# Neighbour-field overexposure and the reflectivity limit of the black border

A wafer is filled with abutting exposure fields. The illuminated opening of each exposure is slightly larger than the field, so the mask border around the pattern is lit as well, and the light it reflects falls on the neighbouring fields. Let $R_b$ be the reflectivity of the border and $R_0$ that of a clear mask area. The neighbours then add the fraction $R_b/R_0$ of the clear dose along field edges and $3R_b/R_0$ at field corners. If the linewidth may change by at most $\Delta$ through this effect, the border must satisfy, to first order in $\Delta$,

$$
\boxed{\;\frac{R_b}{R_0}\le \frac{i_e\,\Delta}{3\,S}\;},\qquad S=\left|\frac{d\,\mathrm{CD}}{d\ln E}\right| .
$$

Here CD is the linewidth, $E$ the exposure dose and $i_e$ the image intensity at the line edge, as a fraction of the clear-area intensity. The factor $i_e$ converts an added uniform dose into a relative change of exposure dose.

## Common definitions

All lengths are at wafer scale.

- **Fields.** Field $(m,n)$ occupies $mL_x<x<(m+1)L_x$ and $nL_y<y<(n+1)L_y$. Its illuminated opening extends beyond the field by a strip of width $s$ on all four sides, corners included, with $s<L_x/2$ and $s<L_y/2$.
- **Clear dose.** $E$ is the dose that a large clear mask area delivers to the wafer in one exposure. Its nominal value is $E_0$.
- **Image.** A pattern delivers the dose $E\,I(x)$, where $I=1$ for a large clear area.
- **Border dose.** Border and clear areas receive the same illumination and are imaged with the same transmission. A uniformly lit border therefore delivers $rE$, with $r=R_b/R_0$. Points within the optical blur of a field boundary or of the shadow edge of the opening are left out.
- **Resist.** The exposures follow one another in time, so their doses add without interference. The resist is positive-tone and remains where the total dose is below a fixed threshold $E_{th}$.

The measured feature is a resist line between $x_L$ and $x_R$. Across it $I$ falls to a single minimum and rises again. Without neighbours, both edges satisfy

$$
I(x_L)=I(x_R)=i_e=\frac{E_{th}}{E_0}.
$$

If $N$ neighbouring openings cover the line, they add the uniform dose $fE$ with $f=Nr$.

## Route A: list the neighbours, then move the line edges

### Step A1: the added dose

Take field $(0,0)$ and a point close to its right edge, $L_x-s<x<L_x$, but away from the corners, $s<y<L_y-s$.

- The opening of field $(1,0)$ begins at $x=L_x-s$ and spans the full field height. It covers the point.
- The openings of $(0,1)$ and $(1,1)$ begin at $y=L_y-s$. They miss the point.
- The openings of the fields below end at $y=s$. They miss it too.
- The openings of the fields on the left end at $x=s<L_x-s$. They also miss it.

Hence $N=1$ and $f=r$. The other three edges follow by reflection.

Now take a point in the upper right corner square, $L_x-s<x<L_x$ and $L_y-s<y<L_y$. The openings of $(1,0)$, $(0,1)$ and $(1,1)$ all cover it. Fields to the left or below still miss it, because $s$ is less than half of each field dimension. Hence $N=3$ and $f=3r$.

### Step A2: the displacement of one edge

With the added dose, a line edge lies where

$$
E\,[I(x)+f]=E_{th}.
$$

Divide by $E$ and expand about $E=E_0$, $f=0$ and the original edge $x_j$, where $j$ is $L$ or $R$. The right side changes by $-i_e\,\delta\ln E$, so

$$
I'(x_j)\,\delta x_j+f=-i_e\,\delta\ln E ,
\qquad
\delta x_j=-\frac{f+i_e\,\delta\ln E}{I'(x_j)} .
$$

This step requires a nonzero slope $I'(x_j)$.

### Step A3: the linewidth

The linewidth is $\mathrm{CD}=x_R-x_L$. Subtracting the two displacements gives

$$
\delta\mathrm{CD}=-G\,(f+i_e\,\delta\ln E),\qquad
G=\frac{1}{I'(x_R)}-\frac{1}{I'(x_L)} .
$$

The image rises at the right edge and falls towards the line at the left edge, so $I'(x_R)>0$, $I'(x_L)<0$ and $G>0$.

Set $f=0$ to read off the dose sensitivity:

$$
S=\left|\frac{d\,\mathrm{CD}}{d\ln E}\right|=i_e\,G .
$$

Set $\delta\ln E=0$ to find the effect of the neighbours:

$$
|\delta\mathrm{CD}|=G f=\frac{S}{i_e}\,f .
$$

A uniform added dose $f$ thus acts like a relative dose change $f/i_e$. The reason is visible in step A2: a relative dose change acts on the local intensity $i_e$, while the added dose is measured against the clear intensity 1.

### Step A4: the limit

The largest value of $f$ is $3r$, at the corners. The requirement $|\delta\mathrm{CD}|\le\Delta$ becomes

$$
\frac{3S}{i_e}\,r\le\Delta
\quad\Longrightarrow\quad
\frac{R_b}{R_0}\le\frac{i_e\Delta}{3S}=\frac{\Delta}{3G}.
$$

The last form needs the image slopes alone. The form with $S$ needs the dose sensitivity and the edge intensity.

## Route B: count by a lattice product, then find the equivalent dose

This route uses neither a list of neighbours nor the slope of the image.

### Step B1: the coverage of the wafer

Let $C(x,y)$ be the number of openings that cover a point during the exposure of the whole field array. Each opening is a rectangle, so its indicator function is a product of a function of $x$ and a function of $y$. The sum over the array factorises:

$$
C(x,y)=C_x(x)\,C_y(y),\qquad
C_x(x)=\sum_m \mathbf 1\big[mL_x-s<x<(m+1)L_x+s\big],
$$

and likewise for $C_y$. In one dimension, neighbouring intervals overlap by $2s$, centred on each field boundary. Therefore $C_x=2$ within $s$ of a boundary and $C_x=1$ elsewhere.

One of the $C$ openings belongs to the field itself and delivers the pattern. The others deliver border light, so $N=C_xC_y-1$:

- interior: $1\cdot1-1=0$,
- edge strip: $2\cdot1-1=1$,
- corner square: $2\cdot2-1=3$.

An area balance confirms the count. Each exposure lights a border area $(L_x+2s)(L_y+2s)-L_xL_y$. In a periodic array this must equal the area of one field weighted with $N$:

$$
1\cdot\big[2s(L_x-2s)+2s(L_y-2s)\big]+3\cdot4s^2
=2s(L_x+L_y)+4s^2 .
$$

The right side is the border area just stated, multiplied out.

### Step B2: an exposure with the same printed line

Let $w(E)$ be the linewidth printed at dose $E$ with no neighbours. Its edges lie on the level $I=E_{th}/E$. With an added dose at nominal exposure, the edge condition is

$$
E_0\,[I(x)+f]=E_{th}
\quad\Longleftrightarrow\quad
I(x)=i_e-f .
$$

For $f<i_e$, this is the level of a neighbour-free exposure at another dose $E'$, defined by $E_{th}/E'=i_e-f$. Since $E_{th}=i_eE_0$,

$$
\frac{E'}{E_0}=\frac{1}{1-f/i_e}.
$$

The two exposures have the same edge level and hence the same edges, for any $f$ at which the line still exists. No expansion has been made. If $f\ge i_e$, the total dose reaches the threshold everywhere, because $I\ge0$, and the line is lost.

### Step B3: the limit for a finite tolerance

A higher dose lowers the edge level. Because $I$ has a single minimum across the line, the region below a lower level lies inside the region below a higher one. So $w(E)$ decreases as $E$ rises.

Let $\eta_\Delta$ be the increase of $\ln E$ at which the neighbour-free line has lost exactly $\Delta$:

$$
w(E_0)-w(E_0e^{\eta_\Delta})=\Delta .
$$

The line with neighbours stays within tolerance if and only if $\ln(E'/E_0)\le\eta_\Delta$. With the result of step B2 this reads

$$
-\ln\!\left(1-\frac{f}{i_e}\right)\le\eta_\Delta
\quad\Longleftrightarrow\quad
f\le i_e\left(1-e^{-\eta_\Delta}\right).
$$

At the corners $f=3r$, so

$$
\frac{R_b}{R_0}\le\frac{i_e}{3}\left(1-e^{-\eta_\Delta}\right).
$$

### Step B4: the limit for a small tolerance

If $w$ is differentiable with $S\ne0$, then $\eta_\Delta=\Delta/S$ to first order in $\Delta$. To the same order $1-e^{-\eta_\Delta}=\eta_\Delta$. The limit becomes

$$
\frac{R_b}{R_0}\le\frac{i_e\Delta}{3S},
$$

in agreement with Route A.

## What each route assumes

Both routes use the common definitions: rectangular openings on a complete array, a uniformly lit border, additive doses and a fixed resist threshold. They differ in the rest.

| | Route A | Route B |
|---|---|---|
| Neighbour count | Each nearby opening is tested in turn | Openings form a periodic array and factorise in $x$ and $y$ |
| Image | Differentiable, with nonzero slope at both edges | Continuous, with a single minimum across the line |
| Added dose | Small enough for a first-order expansion | Any value below $i_e$ |
| Input for the linewidth | Edge slopes, or $S$ and $i_e$ | Curve of linewidth against dose, and $i_e$ |
| Tolerance | First order from the start | Finite; first order in the last step |

Route A therefore suits a calculated image whose slopes are known. Route B suits a tabulated dose curve and gives the limit for a tolerance that is not small.

## Worked example: a thin absorber as border

### The model

The border is a model film of the TaBN absorber kind, 60 nm thick, with an assumed reflectivity $R_b$ of 2 percent. The clear mask has an assumed reflectivity $R_0$ of 65 percent. Their ratio is $r$ = 3.08 percent.

The test pattern is a line grating with the model image

$$
I(x)=a-b\cos\frac{2\pi x}{p},
$$

with assumed pitch $p$ = 32 nm, mean $a$ = 0.35 and amplitude $b$ = 0.3. The dose is set so that $i_e=a$. The edges then lie at $x=\pm p/4$ and the nominal linewidth is $p/2$, or 16 nm. The tolerance assigned to neighbour exposure is $\Delta$ = 0.3 nm.

### The limit

The slope at the right edge is $I'(p/4)=2\pi b/p$, and the left edge has the opposite slope. Thus

$$
G=\frac{p}{\pi b},\qquad S=\frac{a\,p}{\pi b}.
$$

This gives $S$ = 11.9 nm per unit of $\ln E$, or 0.119 nm per percent of dose. The border limit is

$$
\frac{R_b}{R_0}\le\frac{\pi b\,\Delta}{3p},
$$

which equals 0.295 percent. The border reflectivity itself must not exceed 0.191 percent. The model film does not meet this limit.

### The error with the thin absorber

For a finite added dose, the edge condition of the model image is $b\cos(\pi\,\mathrm{CD}/p)=f$. Hence

$$
\mathrm{CD}=\frac{p}{\pi}\arccos\frac{f}{b},\qquad
\frac p2-\mathrm{CD}=\frac p\pi\arcsin\frac fb .
$$

| Position | Added dose, percent of clear | Equivalent dose increase, percent | Line loss, first order, nm | Line loss, full, nm |
|---|---|---|---|---|
| Edge | 3.08 | 9.64 | 1.04 | 1.05 |
| Corner | 9.23 | 35.8 | 3.13 | 3.19 |

The full loss exceeds the first-order loss because $\arcsin u>u$ for $0<u\le1$. Both positions exceed the tolerance, so removing the corner overlap alone would not make this border acceptable.

The plot below shows the full line loss at field edges and corners against the border reflectivity $R_b$, with $R_0$ = 65 percent, $p$ = 32 nm and $b$ = 0.3 held fixed. The corner curve reaches the tolerance of 0.3 nm at a border reflectivity of 0.191 percent, the edge curve only at three times that value. At the 2 percent of the thin absorber, both curves lie above the tolerance.

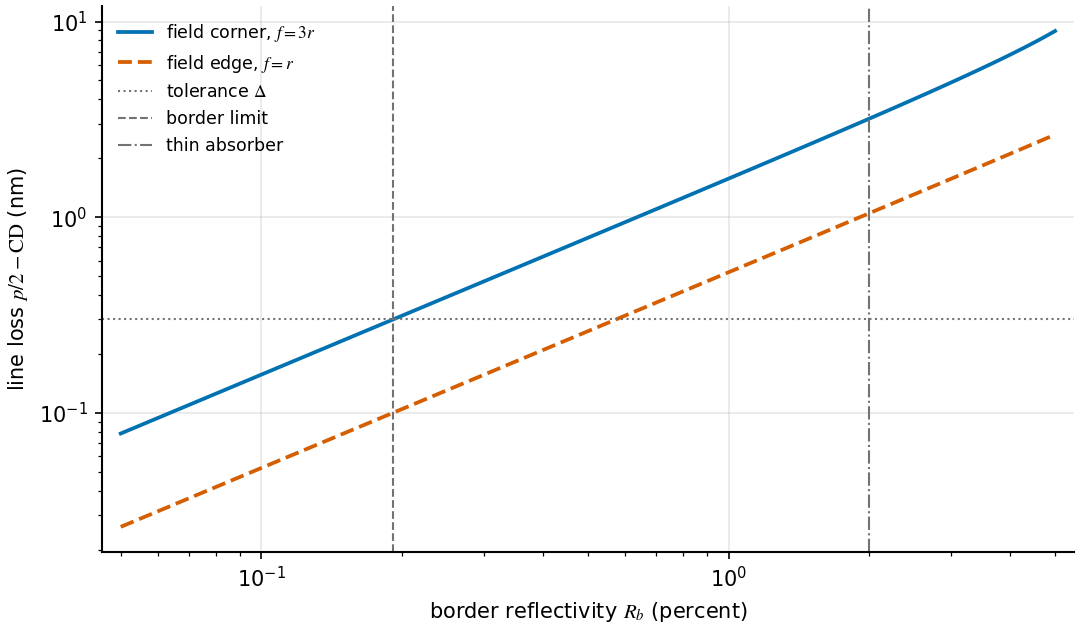

### The affected area

Take fields of 26 mm by 33 mm and an assumed strip width $s$ of 0.2 mm. The fraction of the field that receives border light is

$$
1-\left(1-\frac{2s}{L_x}\right)\left(1-\frac{2s}{L_y}\right),
$$

or 2.73 percent. The four corner squares together cover $4s^2$, or 0.160 mm². The limit on $R_b/R_0$ does not contain $s$: a narrower strip reduces the affected area, while the dose error inside it stays the same.

### Can a dose offset help?

Suppose the dose of all fields is lowered by a small relative amount $\varepsilon$. To first order, the field interior then has the effective dose error $-\varepsilon$, and the corner has $3r/i_e-\varepsilon$. These errors differ by $3r/i_e$ whatever the offset. The larger magnitude is smallest when they are equal and opposite, at $\varepsilon=3r/(2i_e)$.

If the interior may use the full tolerance $\pm\Delta$ as well, the border limit doubles:

$$
\frac{R_b}{R_0}\le\frac{2\,i_e\Delta}{3S}.
$$

For the model this allows a border reflectivity of 0.383 percent, which is still below that of the thin absorber.

### The thickness that would be needed

Assume that the border film acts by attenuation alone, with no reflection from its surfaces and with the same multilayer beneath it. Light crosses the film on the way in and on the way out, so $R_b=R_0e^{-\kappa d}$, where $d$ is the thickness and $\kappa$ includes both passes. The present film fixes $\kappa=\ln(R_0/R_b)/d$. The thickness that meets the original limit, without a dose offset, is

$$
d_{\min}=d\,\frac{\ln(1/r_{\max})}{\ln(1/r)},\qquad r_{\max}=\frac{i_e\Delta}{3S}.
$$

For the model film this is 100 nm. The required thickness grows with the logarithm of the reflectivity reduction, so halving the tolerance $\Delta$ adds the fixed amount $(\ln2)/\kappa$, here 11.9 nm.